# Pitching moment on a bowed wafer: limits and scaling

**Student:** A round wafer with a symmetric bow sits over a moving pad. Everything about it is symmetric, so why should it pitch?

**Lecturer:** The bow is symmetric, but the motion picks a direction. Let the pad move along $+x$ at speed $U$ below a wafer of radius $R$. The edge at $x=-R$, which the arriving pad meets first, is the leading edge. The gap is
$$h=h_0+\tfrac12 kr^2,$$
with $k>0$ for a wafer convex towards the pad. The gap closes along the motion for $x<0$ and opens for $x>0$, so pressure builds up in front and suction behind.

**Student:** State the premises before I accept that.

**Lecturer:** Steady, incompressible, Newtonian slurry of viscosity $\mu$; a thin, full film without inertia; smooth rigid surfaces; pressure $p$ measured from ambient, with $p=0$ at $r=R$. The flux per width is $\mathbf q=\tfrac12h\mathbf U-h^3\nabla p/(12\mu)$, and $\nabla\cdot\mathbf q=0$ gives
$$\nabla\cdot(h^3\nabla p)=6\mu U\,\partial h/\partial x=6\mu Ukx .$$

**Student:** The wafer and the platen both rotate. You left that out.

**Lecturer:** Seen from the wafer axis, the pad velocity is a uniform part plus a rotation about that axis. A rotation at rate $\Omega$ adds a source proportional to $\Omega\,\partial h/\partial\theta$, which is zero because $h$ depends on $r$ alone. The same holds for the wafer's own spin. So $U$ is the uniform part.

## What dimensions alone give

**Student:** Could we guess the answer without solving anything?

**Lecturer:** Partly. Define the moment that lifts the leading edge as $M=-\int xp\,dA$. From $\mu,U,R,h_0,k$, dimensional analysis gives $M=\mu UR^2\,\Phi(h_0/R,\,kR)$. The film equation merges the two arguments. With $\rho=r/R$ and
$$\beta=\frac{kR^2}{2h_0},\qquad H=1+\beta\rho^2,\qquad p=\frac{\mu UR}{h_0^2}\,\Pi(\rho)\cos\theta,$$
it becomes
$$L\Pi\equiv\frac1\rho(\rho H^3\Pi')'-\frac{H^3\Pi}{\rho^2}=12\beta\rho,\qquad \Pi(1)=0,$$
with $\Pi$ regular at the centre. Hence
$$M=\frac{\mu UR^4}{h_0^2}\,G(\beta),\qquad G=-\pi\int_0^1\rho^2\Pi\,d\rho .$$
Here $\beta$ is the bow at the rim divided by the central gap.

**Student:** And the net load? I was told it vanishes at first order.

**Lecturer:** Under these premises it vanishes at every order in $\beta$, since $\cos\theta$ integrates to zero over the circle.

## Small bow

**Student:** Then give me the first order.

**Lecturer:** Set $h^3=h_0^3$ on the left. Because $\nabla^2(xr^2)=8x$ and $\nabla^2x=0$,
$$p=-\frac{3\mu Uk}{4h_0^3}\,x(R^2-r^2).$$
The angular integral of $\cos^2\theta$ is $\pi$, and $\int_0^R r^3(R^2-r^2)\,dr=R^6/12$. Therefore
$$M=\frac{\pi\mu UkR^6}{16h_0^3},\qquad G=\frac{\pi\beta}{8}.$$
It is positive for $k>0$: the leading edge is lifted.

**Student:** "Small" is cheap. How small must $\beta$ be?

**Lecturer:** Take the next order. Put $\Pi=\beta\Pi_1+\beta^2\Pi_2$, with $\Pi_1=-\tfrac32(\rho-\rho^3)$ and $H^3=1+3\beta\rho^2+\dots$. The terms in $\beta^2$ require
$$\Pi_2''+\frac{\Pi_2'}{\rho}-\frac{\Pi_2}{\rho^2}=9\rho-63\rho^3,\qquad \Pi_2=\tfrac38(4\rho+3\rho^3-7\rho^5).$$
Integration gives
$$G=\frac{\pi\beta}{8}\left(1-\frac{15}{8}\beta+O(\beta^2)\right).$$
The correction term reaches one tenth at $\beta=4/75$.

## Any bow

**Student:** A series won't tell me what happens at $\beta=1$.

**Lecturer:** The equation can be solved. Write $\Pi=\rho\,w(u)/H^2$ with $u=-\beta\rho^2$. Then
$$L\Pi=-4\beta\rho\left[u(1-u)w''+(2-u)w'+\tfrac52w\right].$$
The constant $w=-\tfrac65$ produces the source $12\beta\rho$. The bracket vanishes for the regular hypergeometric function $g(u)={}_2F_1(s,-s;2;u)$ with $s=\sqrt{5/2}$. The rim condition fixes its share:
$$\Pi=-\frac{6\rho}{5H^2}\left[1-\frac{g(-\beta\rho^2)}{g(-\beta)}\right],\qquad \beta>-1 .$$

**Student:** And the moment needs an ugly integral.

**Lecturer:** It can be avoided. Let $v=\rho/H^2$, so $Lv=-10\beta\rho$. Integrating $\rho(\Pi Lv-vL\Pi)$ by parts leaves $-(1+\beta)\Pi'(1)$, so
$$\int_0^1\rho^2\Pi\,d\rho=\frac{(1+\beta)\Pi'(1)}{10\beta}-\frac65\int_0^1\frac{\rho^3}{H^2}\,d\rho .$$
Inserting $\Pi'(1)$ gives
$$G=\frac{3\pi}{5\beta^2}\left[\ln(1+\beta)-\frac{\beta}{1+\beta}\right]+\frac{6\pi}{25(1+\beta)}\frac{g'(-\beta)}{g(-\beta)},$$
where $g'(u)=-\tfrac54\,{}_2F_1(1+s,1-s;3;u)$.

**Student:** So more bow, more moment?

**Lecturer:** Not at fixed $h_0$. $G$ has a maximum of 0.0978 at $\beta=$ 0.898. Beyond it, the wider gap towards the rim costs more pressure than the steeper slope supplies. That maximum marks the crossover.

The crossover from the small-bow law to a falling moment appears when the full $G$ and its first order $\pi\beta/8$ are plotted against $\beta$ for a convex bow; with $\mu$, $U$, $R$ and $h_0$ held fixed, $M$ is proportional to $G$. The two curves run together at small $\beta$, then the full $G$ bends away, peaks at the marked $\beta=$ 0.898 and falls, while the first order keeps rising.

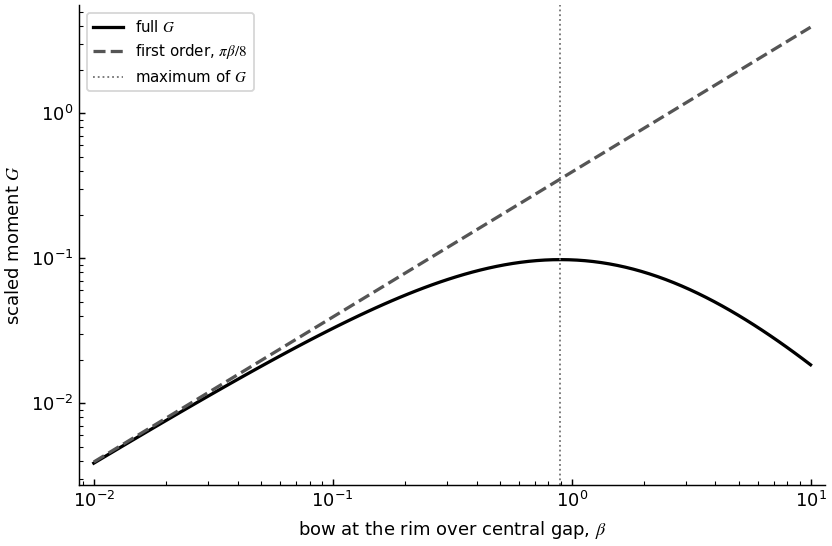

## Large convex bow

**Student:** What survives when $\beta$ is huge?

**Lecturer:** For large $-u$ the equation for $g$ has powers $(-u)^{\pm s}$. The matching pressure $\rho g/H^2$ starts upwards from zero and can have no positive interior maximum, because $L$ would be negative there. That selects the growing power, so $g'(-\beta)/g(-\beta)\to-s/\beta$, and
$$G\to\frac{3\pi}{5\beta^2}\left[\ln\beta-1-\sqrt{\tfrac25}\right],$$
$$M\to\frac{12\pi\mu U}{5k^2}\left[\ln\frac{kR^2}{2h_0}-1-\sqrt{\tfrac25}\right].$$
The constants are the leading correction to the logarithm. The sixth power of $R$ and the inverse cube of $h_0$ have both shrunk to a logarithm.

**Student:** Your bracket can be negative.

**Lecturer:** It vanishes at $\beta=$ 5.12, so the large-bow form needs $\beta$ well above that value.

## Concave bow

**Student:** And with $k<0$?

**Lecturer:** The moment changes sign and presses the leading edge down. The rim touches at $\beta=-1$. Let $\varepsilon=1+\beta$ be the rim gap over $h_0$. At $u=1$ the equation for $g$ gives $g'(1)=-\tfrac52g(1)$, so near the rim $\Pi\approx3(H-\varepsilon)/H^2$ with $H\approx\varepsilon+2(1-\rho)$. Integration yields
$$G=-\frac{3\pi}{2}\ln\frac1\varepsilon+O(1),\qquad \varepsilon\to0 .$$
The moment grows without bound in this model, but only logarithmically.

## A 300 mm wafer with tensile nitride

**Student:** Tensile nitride bows the wafer. Which way?

**Lecturer:** The film pulls its own face together, so that face becomes concave. Nitride on the back makes the polished face convex towards the pad, $k>0$. Nitride on the polished face gives $k<0$.

For a thin film with tensile stress $\sigma$ and thickness $t$ on a free elastic plate of thickness $t_s$, at small deflection, Stoney's relation gives
$$|k|=\frac{6\sigma t}{Bt_s^2},\qquad B=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}$$
for a (001) silicon plate. $B$ follows from equal in-plane strains and zero normal stress. The compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018) give $B=$ 180 GPa.

**Student:** And the rest of the numbers?

**Lecturer:** The wafer diameter is 300 mm and its thickness 775 µm. The model assumes a nitride stress of 0.2 GPa, a central gap of 50 µm, a viscosity of 0.001 Pa s and a pad speed of 1 m/s. It also assumes that the carrier holds the wafer in its free bowed shape. With nitride on the back:

| Nitride (nm) | $\beta$ | First order (N m) | Two terms (N m) | Full $G$ (N m) |
|---|---|---|---|---|
| 10 | 0.0249 | 1.98 | 1.89 | 1.89 |
| 50 | 0.125 | 9.92 | 7.60 | 7.93 |
| 200 | 0.499 | 39.7 | 2.56 | 18.0 |
| 1000 | 2.49 | 198 | −729 | 14.4 |

**Student:** The last two-term entry is negative. That's nonsense.

**Lecturer:** It is the small-bow series used outside its regime. That film also lies below the zero of the large-bow bracket, so it needs the full $G$. The maximum falls at a nitride thickness of 360 nm, and the first correction reaches one tenth at 21.4 nm.

**Student:** Is the moment for 50 nm of nitride big or small?

**Lecturer:** Compare it with an assumed down pressure of 20 kPa over the wafer. Shifting that load by 5.61 mm gives a moment of the same size.

**Student:** Now put the same film on the polished face.

**Lecturer:** Then $\beta=$ −0.125, and the moment is −12.7 N m. The sign is reversed and the size is larger, because the gap now narrows towards the rim. The rim reaches the pad at a nitride thickness of 401 nm.

## Speed and viscosity

**Student:** You've hardly touched $U$ and $\mu$.

**Lecturer:** The film equation is linear in $p$, so $M$ is proportional to $\mu U$ while the premises hold. Two crossovers bound that regime.

The first is rupture. For $\beta>0$, $\Pi$ cannot have a positive interior maximum, and its homogeneous part cannot be negative. So $-\tfrac65\le\Pi\le0$. If rupture is taken to occur at zero absolute pressure and ambient is $p_a$, the film stays full for
$$U<U_r=\frac{5p_ah_0^2}{6\mu R}.$$
With $p_a=$ 1 atm this is 1.41 m/s, above the pad speed used here. For $-1<\beta<0$ the same argument gives $0\le\Pi\le\tfrac65(1+\beta)^{-2}$, so the bound becomes $(1+\beta)^2U_r$. For the concave case above it is 1.08 m/s, again above the pad speed.

**Student:** And the second?

**Lecturer:** Inertia. Its scale $\rho_sU^2/R$ equals the viscous scale $\mu U/h_0^2$ at $U_i=\mu R/(\rho_sh_0^2)$. For an assumed slurry density $\rho_s$ of 1000 kg/m³, $U_i$ is 60 m/s, and the ratio of the two scales at the pad speed is 0.0167. On these scales, a rising speed reaches the rupture bound before it reaches the inertial crossover.